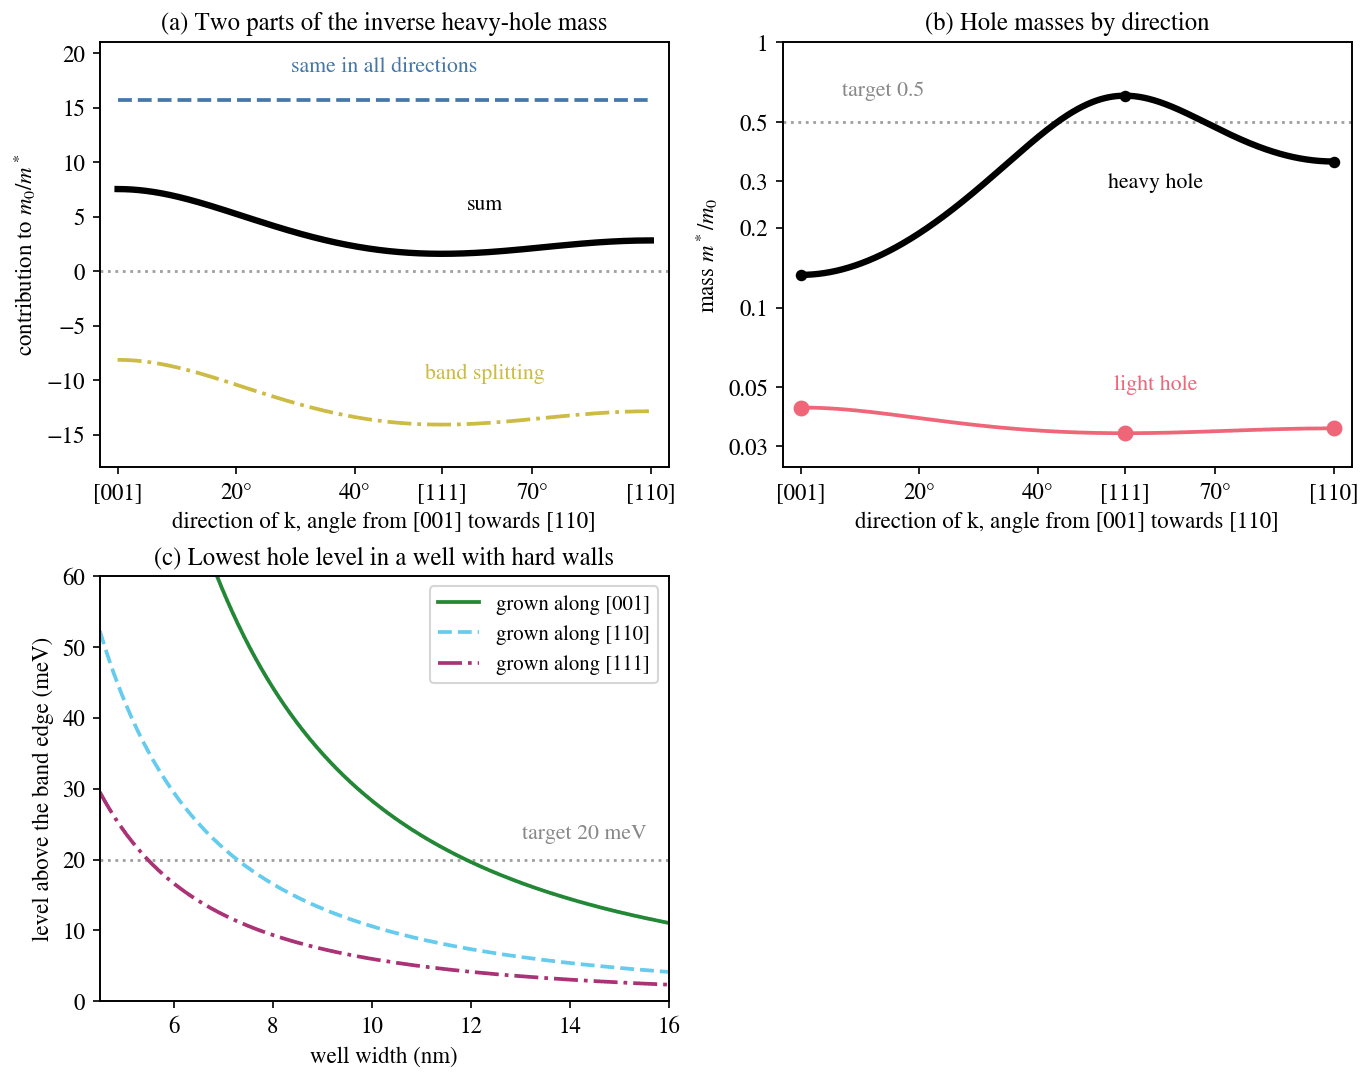

Suppose you need a quantum well whose lowest hole level lies 20 meV above the band edge, with energies counted upwards for holes. Your growth process holds the well width to ±0.3 nm, and you can accept a level shift of at most 1.5 meV from that error. Which growth direction should you choose, and what width?

Panel (c) shows how to reach 20 meV. The quantity that settles the choice isn't plotted: the shift in energy per nanometre of width error, taken at the target.

**Two readings**

Follow the dotted 20 meV line in panel (c) and read the widths where it meets two of the curves:

- green, grown along [001]: $L = 11.9 \pm 0.1$ nm
- magenta, grown along [111]: $L = 5.5 \pm 0.1$ nm

The uncertainties are what the eye can manage on this axis. The target energy is set, so it adds no reading error.

**From width to sensitivity**

The curves come from a four-band model of the valence band, combined with impenetrable walls and no motion in the plane of the well. Half a wavelength must then fit between the walls, so the level energy $E$ varies as $1/L^2$. You can check this on the green curve: it passes about 28 meV at 10 nm and 11 meV at 16 nm, and $E L^2$ comes to about 2800 meV nm² both times.

For an inverse-square law, the size of the slope follows from a single point:

$$\left|\frac{dE}{dL}\right| = \frac{2E}{L}$$

With $E = 20$ meV, this gives:

| Growth direction | Sensitivity (meV/nm) | Shift for 0.3 nm (meV) |
|---|---:|---:|
| [001] | 3.36 ± 0.03 | 1.0 |
| [111] | 7.3 ± 0.1 | 2.2 |

The [001] well meets the 1.5 meV limit and the [111] well doesn't. The reading errors are far too small to change that.

For the third direction, turn the requirement into a minimum width. A shift below 1.5 meV for a 0.3 nm error means

$$L > \frac{2 \times 20 \times 0.3}{1.5} = 8.0\ \text{nm}.$$

Find 8 nm on the horizontal axis, go up to the dotted line, and see on which side the light-blue curve crosses it. That decides [110]. Using the full inverse-square law for a well that comes out too thin, instead of the straight-line estimate, moves the limit to about 8.4 nm. No curve crosses the target between these two widths, so the verdict stays the same.

**Why the lighter hole wins here**

The hole mass along the growth direction, $m^*$, enters through $E \propto 1/(m^*L^2)$. Two comparisons then give opposite rankings.

At a fixed width, a heavy mass makes the level less sensitive. At 10 nm, the green and magenta curves stand near 28 and 6 meV, so their slopes are about 5.6 and 1.2 meV/nm.

At a fixed energy, the heavier hole needs a narrower well, where the same 0.3 nm is a larger fraction of the width. The sensitivity now grows as $\sqrt{m^*}$. Since your specification fixes the energy, this is the comparison that counts.

Panel (a) lets you check the size of the effect. The black curve gives the inverse mass $m_0/m^*$, where $m_0$ is the free-electron mass. It reads about 7.5 at [001] and 1.6 at [111], so the expected ratio of sensitivities is $\sqrt{7.5/1.6} \approx 2.2$. The table gives $7.3/3.36 \approx 2.2$. Both panels rest on the same model, so this tests the readings, not the model.

**What the choice costs**

The tolerance comes with a closer next level. In panel (b), the heavy and light masses at [001] are about 0.13 and 0.042 in units of $m_0$. In the same well, the lowest light-hole level therefore lies at roughly

$$20 \times \frac{0.13}{0.042} \approx 62\ \text{meV},$$

about 40 meV above the working level. In the [111] well, the light hole is pushed much higher, and the next level is the second heavy-hole state at $4 \times 20 = 80$ meV, a gap of 60 meV. If isolation from excited levels mattered more than width tolerance, [111] would be the better direction.

**Design value**

For the stated purpose, grow along [001] and aim for 11.9 nm. The ±0.1 nm reading error could put the level off target by 0.3 meV. Added to the 1.0 meV growth error, that makes 1.3 meV, still within the limit.

Treat the width as a starting value. Real barriers let the hole spread into them, which lowers the level at a given width, so reaching 20 meV takes a narrower well. The preference for [001] is sturdier: if the barrier height is the same for each direction, and the hole has the same mass in barrier and well, the required widths still scale as $1/\sqrt{m^*}$ and the ranking of sensitivities is unchanged.